# Finite ramps and the time scaling of boron diffusion at fixed silicide growth

## The scaling law and its premises

Consider an anneal that must grow a set thickness $x$ of CoSi₂ while boron diffuses in the shallow junction beneath it. We describe it by a model with four premises.

1. The wafer has a single temperature $\theta$ at each instant $t'$.
2. The two processes are independent and have Arrhenius rates $k_i(\theta)=A_i\exp(-E_i/k_B\theta)$, with constant prefactors $A_i$ and constant positive activation energies $E_i$. Here $k_B$ is Boltzmann's constant.
3. The silicide (process 1) grows from zero thickness by the parabolic law $d(x^2)/dt'=k_1$.
4. Boron (process 2) diffuses in an unbounded medium with a diffusivity $k_2$ that is independent of concentration and position.

The extent of each process is the time integral of its rate:

$$X_i=\int k_i\big(\theta(t')\big)\,dt'.$$

The growth target fixes $X_1=x^2$. The damage is $X_2$: the variance of the boron depth profile increases by $2X_2$, so we define the diffusion length $\sigma=\sqrt{2X_2}$.

With $p=E_2/E_1$, eliminating the temperature between the two rates gives

$$k_2=A_2\left(\frac{k_1}{A_1}\right)^{p}. \tag{1}$$

Now add the assumption to be examined: **the anneal is a rectangular pulse**, with a hold of duration $t$ at temperature $T$ and instantaneous heating and cooling. Then $X_i=k_it$. For $t>X_1/A_1$ the growth target sets the temperature to

$$T_{\rm iso}=\frac{E_1}{k_B\ln(A_1t/X_1)},$$

and inserting $k_1=X_1/t$ in (1) gives

$$X_2^{\rm iso}(t)=A_2\left(\frac{X_1}{A_1}\right)^{p}t^{\,1-p}. \tag{2}$$

Along this process curve a shorter, hotter anneal reduces the damage if $E_2<E_1$, leaves it unchanged if $E_2=E_1$, and increases it if $E_2>E_1$.

The rectangular pulse enters at one step, where both integrals are replaced by a rate multiplied by the *same* time $t$. Equation (1) does not depend on it.

## What a ramp adds to each process

Keep the four premises, but let the wafer heat from $T_0$ to $T$ at a constant rate $r_u$, hold for a time $t$, and cool to $T_0$ at a constant rate $r_d$. Both rates are counted as positive, and the anneal begins and ends at $T_0$. With $1/r=1/r_u+1/r_d$,

$$X_i=k_i(T)\,t+\frac1r\int_{T_0}^{T}k_i(\theta)\,d\theta. \tag{3}$$

Put $u_i=E_i/k_BT$ and substitute $y=E_i/k_B\theta-u_i$. Then $\theta=T/(1+y/u_i)$ and $k_i(\theta)=k_i(T)e^{-y}$, so that

$$X_i=k_i(T)\,(t+\tau_i),\qquad \tau_i=\frac{k_BT^2}{rE_i}\,g_i, \tag{4}$$

where

$$g_i=\int_0^{y_i}\frac{e^{-y}\,dy}{(1+y/u_i)^2},\qquad y_i=u_i\left(\frac{T}{T_0}-1\right).$$

The ramps thus act as an extra hold time $\tau_i$. Because $1-2y/u_i\le(1+y/u_i)^{-2}\le1$ for $y\ge0$, the factor $g_i$ obeys

$$1-\frac{2}{u_i}-e^{-y_i}<g_i<1,$$

and it tends to 1 when $u_i$ and $y_i$ are large. Define the ramp time

$$\tau=\frac{k_BT^2}{rE_1}.$$

Then $\tau_1=g_1\tau$ and $\tau_2=g_2\tau/p$. The two processes no longer share one time: for $g_i\to1$, the extra time each one receives is inversely proportional to its activation energy.

## The first correction

To meet the same growth target, the hold temperature must now satisfy $k_1(T)=X_1/(t+\tau_1)$. It is lower than $T_{\rm iso}$, since

$$\frac1T-\frac1{T_{\rm iso}}=\frac{k_B}{E_1}\ln\left(1+\frac{\tau_1}{t}\right).$$

Inserting this $k_1$ in (1) and using (4) gives

$$X_2=A_2\left(\frac{X_1}{A_1}\right)^{p}\frac{t+\tau_2}{(t+\tau_1)^{p}}. \tag{5}$$

The relative correction to (2), at equal hold time and equal silicide thickness, is therefore

$$\delta=\frac{X_2}{X_2^{\rm iso}}-1=\frac{1+\tau_2/t}{(1+\tau_1/t)^{p}}-1. \tag{6}$$

For $\tau_1,\tau_2\ll t$ this expands to $(\tau_2-p\tau_1)/t$. Setting $g_i=1$ gives the first correction:

$$\boxed{\;\delta_1=-\left(p-\frac1p\right)\frac{\tau}{t}=-\left(\frac{E_2}{E_1}-\frac{E_1}{E_2}\right)\frac{k_BT^2}{E_1\,r\,t}\;} \tag{7}$$

We evaluate (7) at $T_{\rm iso}$. The shift of the hold temperature is itself of first order in $\tau/t$, so it affects (7) at second order.

The correction has two parts. The term $+\tau/(pt)$ is the extra diffusion during the ramps. The term $-p\tau/t$ is the diffusion saved by lowering the hold temperature, which the silicide grown during the ramps permits. For $p>1$ the saving is the larger part, for $p<1$ the extra diffusion is, and for $p=1$ they cancel.

## The exponent changes but keeps its sign

The slope of the process curve can be found without any expansion. Differentiate (3) at fixed $r$ and $T_0$, using $dk_i/dT=k_iE_i/k_BT^2$:

$$dX_i=k_i\left[dt+\left(\frac{E_it}{k_BT^2}+\frac1r\right)dT\right].$$

The condition $dX_1=0$ gives $dT/dt=-k_BT^2/[E_1(t+\tau)]$. Substituting this in $dX_2$ gives

$$\frac{dX_2}{dt}=k_2\left[1-\frac{pt+\tau}{t+\tau}\right]=k_2\,(1-p)\,\frac{t}{t+\tau}.$$

Multiplying by $t/X_2$, with $X_2=k_2(t+\tau_2)$, yields the local exponent

$$n=\frac{d\ln X_2}{d\ln t}=(1-p)\,\frac{t^2}{(t+\tau)(t+\tau_2)}. \tag{8}$$

For $t>0$ the last factor lies between 0 and 1. The criterion therefore survives at any fixed pair of linear ramp rates: shortening the hold reduces the damage if and only if $E_2<E_1$. The magnitude of the exponent is smaller than $|1-p|$, and it vanishes as $t\to0$.

At $t=0$ the anneal is a spike, and (5) becomes

$$X_2^{\rm spike}=\frac{\tau_2}{\tau_1}\,X_2^{\rm iso}(\tau_1). \tag{9}$$

For $g_i\to1$ the prefactor is $1/p$. Since $X_2$ is monotonic in $t$, the spike gives the greatest damage on the process curve when $p>1$ and the least when $p<1$.

## Size of the correction for CoSi₂ against boron

All parameters below are assumed round values. The results belong to this model and are not measured properties of CoSi₂ or of boron in silicon.

- **Silicide:** $E_1$ = 2.5 eV, with a target of 30 nm reached by a rectangular pulse of 30 s at 1100 K. This fixes $A_1$ = 0.0853 cm²/s.
- **Boron:** $E_2$ = 3.5 eV and $A_2$ = 1 cm²/s.
- **Ramps:** 100 K/s up and 50 K/s down, with $T_0$ = 700 K.

These values give $p$ = 1.40, a rectangular-pulse exponent $1-p$ = -0.40, and a coefficient $p-1/p$ = 0.686. At 1100 K the ramp time is $\tau$ = 1.25 s.

For each hold time in the table, $T$ is found by solving (3) for the growth target. The correction $\delta$ then follows from (6), $n$ from (8), and $\sigma$ from (5).

| Hold $t$ (s) | $T_{\rm iso}$ (K) | $T$ (K) | First correction $\delta_1$ (%) | Full correction $\delta$ (%) | Exponent $n$ | $\sigma$ (nm) |
|---|---|---|---|---|---|---|
| 30 | 1100 | 1098 | -2.9 | -2.5 | -0.373 | 0.73 |
| 10 | 1148 | 1142 | -9.3 | -7.5 | -0.323 | 0.89 |
| 3 | 1205 | 1187 | -34.3 | -21.1 | -0.203 | 1.05 |
| 1 | 1263 | 1216 | – | -40.9 | -0.078 | 1.13 |
| 0 (spike) | – | 1242 | – | – | 0 | 1.16 |

At the 30 s hold, the ramps lower the damage by 2.5 %, against 2.9 % from (7). Most of this gap comes from setting $g_i=1$. With the computed $g_1$ = 0.932 and $g_2$ = 0.950, the first-order expression $(\tau_2-p\tau_1)/t$ gives a reduction of 2.6 %.

The gap between $\delta_1$ and $\delta$ widens as the hold shortens to 10 s and 3 s. At 1 s the ramp time exceeds the hold time, so the premise of (7) is not met and (6) is needed.

Because the model has $E_2>E_1$, shortening the hold costs junction broadening. For a cut from 30 s to 1 s, the power law (2) predicts that $X_2$ grows by a factor of 3.90; with the ramps included, the factor is 2.36. Removing the hold altogether raises the factor to 2.50, which is its upper limit at these ramp rates and corresponds to an increase in $\sigma$ from 0.73 nm to 1.16 nm.

The diffusion length levels off at the spike value once the hold is shorter than the ramp time, which is $\tau$ = 1.6 s for the spike, whereas the rectangular-pulse power law keeps rising as the hold shrinks. The figure shows $\sigma$ against $t$ from (5) and from (2), for a fixed silicide thickness of 30 nm and, in (5), ramps of 100 K/s up and 50 K/s down. For $t\gg\tau$ the two curves merge, and the ramps can be neglected.

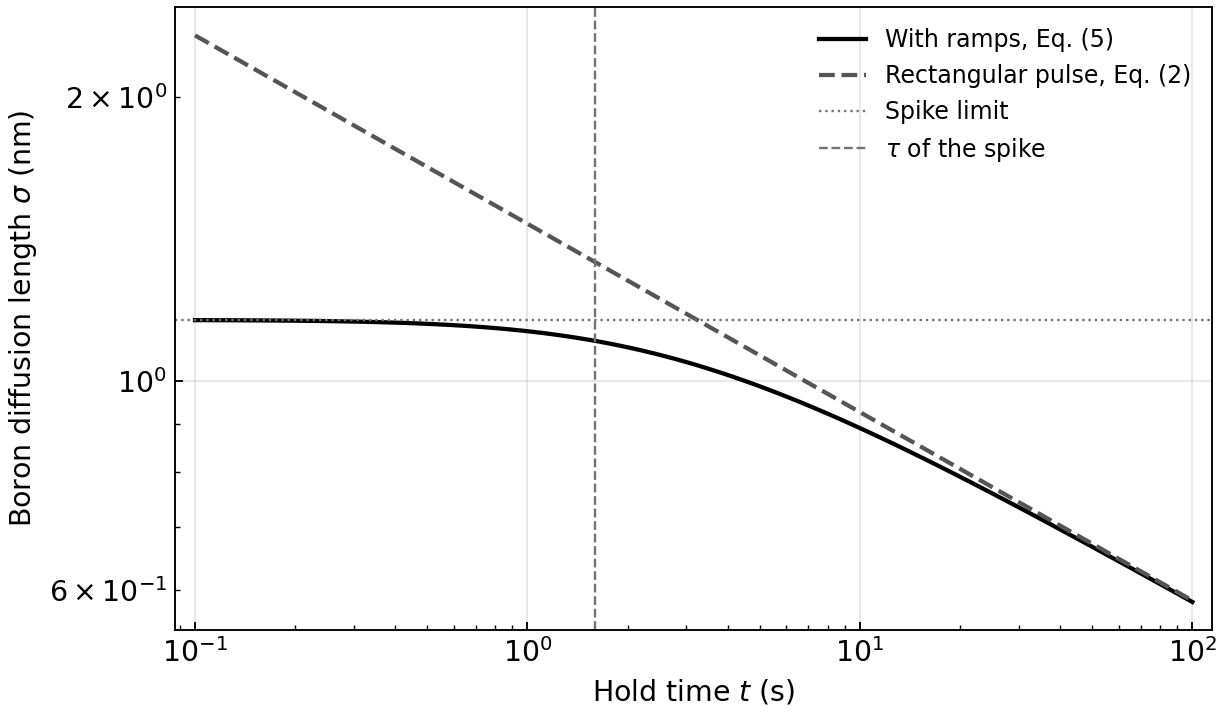

